## Parabolic supply droop across a column array: limits and scaling

### Model and conventions

A row of $M$ column comparators shares one supply rail. The columns are numbered $n=1,\dots,M$, and neighbouring taps on the rail are joined by a resistance $r$. A pad of fixed potential $V_{\rm pad}$ feeds the left end through one further resistance $r$. The drop at column $n$ is $V_n=V_{\rm pad}-v_n$, where $v_n$ is the local rail potential, so a positive $V_n$ means a lowered supply. The ground return is taken as ideal, and all currents are steady.

Three extensions of the simplest ladder set its limits.

- **Far feed.** A second pad at the same potential may feed the right end through $r+R_x$. The value $R_x=0$ describes equal feeding at both ends, and $R_x\to\infty$ describes feeding at one end.
- **Column conductance.** The current of column $n$ is $I_n=I-gV_n$ with $g\ge 0$. The case $g=0$ is an ideal current sink.
- **Conversion error.** A drop $V_n$ shifts the converted signal by $pV_n$, referred to the input, with the same constant $p$ for all columns.

Current conservation at an interior tap gives

$$2V_n-V_{n-1}-V_{n+1}=r\,(I-gV_n). \tag{1}$$

The left pad imposes $V_0=0$.

### What dimensional analysis fixes

The dimensional quantities are $V_n$, $r$, $I$, $R_x$ and $g$. Their dimensions are built from two independent ones, voltage and current, so three dimensionless groups remain:

$$\frac{V_n}{rI}=F(n,M,x,\gamma),\qquad x=\frac{R_x}{r},\qquad \gamma=rg .$$

The current $I$ appears in one group alone. The drop is therefore proportional to $I$ when $r$, $R_x$ and $g$ are held fixed. It is proportional to $r$ when $x$ and $\gamma$ are held fixed.

The dependence on $M$ follows from a continuum argument. Let the column pitch be $a$ and the array length $L=Ma$. For $M\to\infty$ at fixed $L$, the rail is described by the densities $r/a$, $I/a$ and $g/a$. Length now counts as a third independent dimension, and the drop scale must be

$$\frac{r}{a}\,\frac{I}{a}\,L^2=rIM^2 .$$

The same argument turns the other two groups into $R_x/(rM)$ and $\gamma M^2$. For large $M$, these combinations locate the crossovers of the largest drop in $R_x$ and $g$. The numerical coefficients require the solution of the ladder.

### The ideal ladder: small and large $M$

Set $g=0$. With feeding at one end, the segment that leads to column $k$ carries the current of columns $k$ to $M$, which is $(M-k+1)I$. Summation of the segment drops gives

$$V_n=rI\sum_{k=1}^{n}(M-k+1)=\frac{rI}{2}\,n(2M+1-n).$$

With equal feeding at both ends, equation (1) and $V_0=V_{M+1}=0$ give

$$V_n=\frac{rI}{2}\,n(M+1-n).$$

Both results have the form

$$V_n=\frac{rI}{2}\left[H^2-(n-H)^2\right],\qquad
H=\begin{cases}M+\tfrac12 & \text{one end}\\[2pt] \tfrac12(M+1)&\text{both ends.}\end{cases}\tag{2}$$

The one-end profile is half of a parabola, and the both-end profile is a whole one. An array of $M$ columns fed at one end has the same $H$ as an array of $2M$ columns fed at both ends. It is the left half of that array, because no current crosses the symmetry plane.

Let $\delta$ be the distance of the deepest column from the vertex $n=H$. It is $\tfrac12$ for one-end feeding and for both-end feeding with even $M$, and it is 0 for both-end feeding with odd $M$. The largest drop is $\tfrac12 rI(H^2-\delta^2)$, or

$$V_{\max}^{(1)}=\frac{rI\,M(M+1)}{2},\qquad
V_{\max}^{(2)}=\frac{rI}{8}\times\begin{cases}M(M+2)& M\text{ even}\\ (M+1)^2& M\text{ odd.}\end{cases}\tag{3}$$

**Large $M$.** The leading forms and their first corrections are

$$V_{\max}^{(1)}=\frac{rIM^2}{2}\left(1+\frac1M\right),\qquad
V_{\max}^{(2)}=\frac{rIM^2}{8}\left(1+\frac2M+\dots\right).$$

The second series ends after $2/M$ for even $M$ and has a further term $1/M^2$ for odd $M$. The ratio of the two drops tends to 4.

**Small $M$.** A single column has a drop $rI$ with one feed and $rI/2$ with two, so the ratio is 2. The linear and quadratic terms in (3) are equal at $M=1$ for one feed and at $M=2$ for two feeds with even $M$. The crossover to quadratic growth thus lies at the first columns.

**Spread over the columns.** A constant offset common to all columns can be subtracted, and the standard deviation of $V_n$ measures the remaining fixed pattern. For both-end feeding put $m=n-H$. Averages over the columns are

$$\langle m^2\rangle=\frac{M^2-1}{12},\qquad \langle m^4\rangle=\langle m^2\rangle\,\frac{3M^2-7}{20}.$$

The variance of $m^2$ is therefore $\langle m^2\rangle(M^2-4)/15$. Since $V_n$ varies as $-\tfrac12rI\,m^2$, its standard deviation is

$$S^{(2)}(M)=\frac{rI}{12}\sqrt{\frac{(M^2-1)(M^2-4)}{5}},\qquad S^{(1)}(M)=S^{(2)}(2M). \tag{4}$$

The second relation holds because the doubled array contains each drop twice. The both-end spread vanishes for $M=1$ and $M=2$, where all columns are equivalent. For large $M$ the spread tends to $2/(3\sqrt5)$ of the largest drop under either feeding.

### The far feed: small and large $R_x$

Keep $g=0$ and let the right pad deliver a current $J$. This current reduces the one-end drop at column $n$ by $rJn$. At column $M$ the drop must equal $J(r+R_x)$, so

$$rI\,\frac{M(M+1)}{2}-rJM=J(r+R_x)\quad\Rightarrow\quad J=\frac{MI}{2}\,\frac{1}{1+s},\qquad s=\frac{R_x}{(M+1)r}.$$

Substitution gives

$$V_n=\frac{rI}{2}\,n\,(M+1-n+M\sigma),\qquad \sigma=\frac{s}{1+s}. \tag{5}$$

The curvature does not depend on $R_x$. The vertex moves from $(M+1)/2$ at $\sigma=0$ towards $M+\tfrac12$ at $\sigma\to1$. For $M\to\infty$ at fixed $s$ the largest drop is

$$V_{\max}\to\frac{rIM^2}{8}\,(1+\sigma)^2=\frac{rIM^2}{8}\times
\begin{cases}1+2s+\dots & s\ll1\\ 4\,(1-1/s+\dots)& s\gg1.\end{cases}\tag{6}$$

The two plateaus differ by a factor 4. Their crossover is defined here by the geometric mean, $(1+\sigma)^2=2$, which gives $\sigma=\sqrt2-1$ and

$$s_c=\frac{1}{\sqrt2},\qquad R_{x,c}=\frac{(M+1)r}{\sqrt2}.$$

The far feed thus loses half of its effect, on a logarithmic scale, when its extra resistance is comparable with that of the whole rail.

The position of the deepest column has a different crossover. From (5), $V_M\ge V_{M-1}$ requires $2-M+M\sigma\ge0$, or $s\ge M/2-1$ for $M\ge2$. The deepest column is the last one when

$$R_x\ge r\,(M+1)\left(\frac M2-1\right). \tag{7}$$

This bound grows as $M^2$, while $R_{x,c}$ grows as $M$. For large $M$ there is a wide interval in which the amplitude is near the one-end value and the maximum still lies inside the array.

### Column conductance: small and large $\gamma$

Now let $g>0$ with one-end or equal both-end feeding. The constant $V_n=I/g$ solves (1), and the homogeneous equation is solved by $\cosh[\kappa(n-H)]$ if $2\cosh\kappa-2=\gamma$. The conditions $V_0=0$ and symmetry about $H$ give

$$V_n=\frac Ig\left[1-\frac{\cosh\kappa(n-H)}{\cosh\kappa H}\right],\qquad \kappa=2\,\mathrm{arsinh}\frac{\sqrt\gamma}{2}. \tag{8}$$

The bracket lies between 0 and 1 for all columns, so every $I_n$ remains positive.

**Small $\gamma H^2$.** At the deepest column, expansion in $\kappa$ gives

$$1-\frac{\cosh\kappa\delta}{\cosh\kappa H}=\frac{\kappa^2}{2}(H^2-\delta^2)\left[1-\frac{\kappa^2}{12}(5H^2-\delta^2)+\dots\right].$$

With $\kappa^2=\gamma(1-\gamma/12+\dots)$ this becomes

$$V_{\max}=\frac{rI}{2}(H^2-\delta^2)\left[1-\frac{\gamma}{12}\,(5H^2+1-\delta^2)+\dots\right]. \tag{9}$$

The conductance lowers the drop, because columns on a lowered supply draw less current.

**Large $\kappa H$.** The largest drop saturates:

$$V_{\max}=\frac Ig\left[1-2\cosh(\kappa\delta)\,e^{-\kappa H}+\dots\right]. \tag{10}$$

Near a pad, $V_n\to(I/g)(1-e^{-\kappa n})$. The parabola is replaced by a plateau with edges of width $1/\kappa$ columns.

**Crossover.** For small $\gamma$ and large $H$ the leading forms $rIH^2/2$ and $I/g$ meet at

$$\gamma H^2=2,\qquad M_c^{(1)}=\sqrt{\frac2\gamma},\qquad M_c^{(2)}=2\sqrt{\frac2\gamma}. \tag{11}$$

There $\kappa H\to\sqrt2$, and the drop is $1-1/\cosh\sqrt2=$ 0.541 of the common value of the two leading forms.

**The edge width.** The decay constant itself has two regimes:

$$\kappa=\sqrt\gamma\left(1-\frac{\gamma}{24}+\dots\right)\ (\gamma\ll1),\qquad \kappa=\ln\gamma+\frac2\gamma+\dots\ (\gamma\gg1).$$

The edge is one column wide, $\kappa=1$, at $\gamma=4\sinh^2\tfrac12=$ 1.09. Below this value the edge extends over more than one column.

**Current as a scale.** If a change of bias keeps the voltage $V_A=I/g$ fixed instead of $g$, then $\gamma=rI/V_A$ depends on $I$. The drop grows linearly with $I$ at small current and saturates at $V_A$. For small $\gamma$ and large $H$, the crossover current is

$$I_c=\frac{2V_A}{rH^2}. \tag{12}$$

### Scaling with geometry

A rail of sheet resistance $R_\square$ and width $w$ has $r=R_\square a/w$. Let $k=\tfrac12$ for one feed and $k=\tfrac18$ for two. For $g=0$ and large $M$ the largest drop can be written in three ways:

$$V_{\max}=k\,\frac{R_\square a}{w}\,IM^2=k\,\frac{R_\square L}{w}\,IM=k\,\frac{R_\square L}{w}\,I_{\rm tot},\qquad I_{\rm tot}=MI .$$

At fixed pitch and column current, the drop grows as $M^2$. At fixed array length and column current, it grows as $M$. At fixed array length and total current, it does not depend on $M$.

### Numbers for a low-power array

The sensor has $M=$ 640 columns with $I=$ 0.5 µA per comparator. The following model parameters are assumed: sheet resistance 0.05 Ω per square, pitch 5 µm, rail width 5 µm, column conductance $g=$ 0.5 µA/V, supply sensitivity $p=$ 0.05, and conversion step $q=$ 250 µV. They give $r=$ 0.0500 Ω and a total current of 320 µA. The table uses $g=0$ and, in its second column of values, $R_x=0$.

| Quantity | One end | Both ends |
|---|---|---|
| Largest drop (mV) | 5.13 | 1.28 |
| Standard deviation of the drop (mV) | 1.53 | 0.382 |
| Largest conversion error (µV) | 256 | 64.2 |
| Largest error in steps $q$ | 1.03 | 0.257 |

**Error budget.** Let the largest conversion error be limited to $q/2$. With one feed this requires

$$M(M+1)\le B,\qquad B=\frac{q}{p\,rI}.$$

The largest permitted count is 446 columns. The doubling relation between the two feedings gives 892 as the largest permitted even count with both ends fed. The array of 640 columns therefore violates the budget with one feed and meets it with two.

**Large-$M$ form.** For both-end feeding, $rIM^2/8$ lies below the full result (3) by the fraction $2/(M+2)=$ 0.312 %.

**Far feed.** An assumed extra resistance $R_x=$ 5 Ω gives $s=$ 0.156. The deepest column moves to $n=$ 364, and its drop is 1.65 mV. The ratio to the value at $R_x=0$ is 1.29, against $1+2s=$ 1.31 from the first correction. The amplitude crossover lies at $R_{x,c}=$ 22.7 Ω. The deepest column reaches the end of the array at 10.2 kΩ.

One-end feeding is compared with far feeds of $R_x=0$, 5 Ω and $R_{x,c}$ in the plot of the drop $V_n$ along the array, at $g=0$, $M=$ 640, $I=$ 0.5 µA and $r=$ 0.0500 Ω. As $R_x$ grows, the maximum rises and moves to the right, and with one-end feeding it lies at the last column.

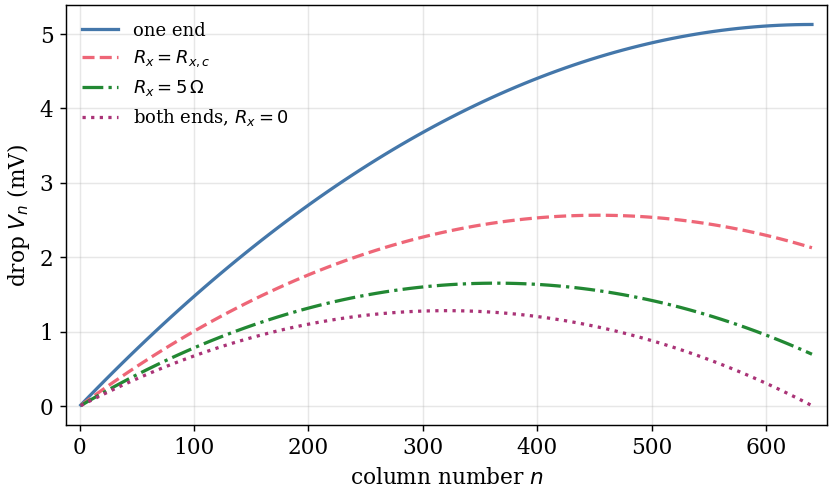

**Column conductance.** Here $\gamma=$ 2.50 × 10⁻⁸, and with one feed $\gamma H^2=$ 0.0103, which lies below the crossover value 2. Equation (8) lowers the largest one-end drop by 0.426 %, and the first correction in (9) gives 0.427 %. At the same $r$ and $g$, saturation would set in near $M_c^{(1)}=$ 8940 columns with one feed and $M_c^{(2)}=$ 1.79 × 10⁴ with two. At the actual column count and fixed $V_A=I/g=$ 1 V, the one-end crossover current (12) is 97.5 µA per column.

### Summary of the regimes

The entries for $M$ and $R_x$ assume $g=0$. Those for $R_x$ also assume large $M$, and those for $g$ assume small $\gamma$ and large $H$.

| Parameter | Small regime | Large regime | Crossover |
|---|---|---|---|
| $M$, one feed | $rI$ at $M=1$ | $rIM^2/2$ | $M=1$ |
| $M$, two feeds | $rI/2$ at $M=1$ | $rIM^2/8$ | $M=2$ |
| $R_x$ | $rIM^2/8$ | $rIM^2/2$ | $R_x=(M+1)r/\sqrt2$ |
| $g$ | $rIH^2/2$ | $I/g$ | $g=2/(rH^2)$ |
| $I$ at fixed $V_A$ | $rIH^2/2$ | $V_A$ | $I=2V_A/(rH^2)$ |

For the assumed parameters the array lies in the quadratic regime of $M$ and in the small regimes of $R_x$, $g$ and $I$. For $g=0$ its drop profile is the parabola (5).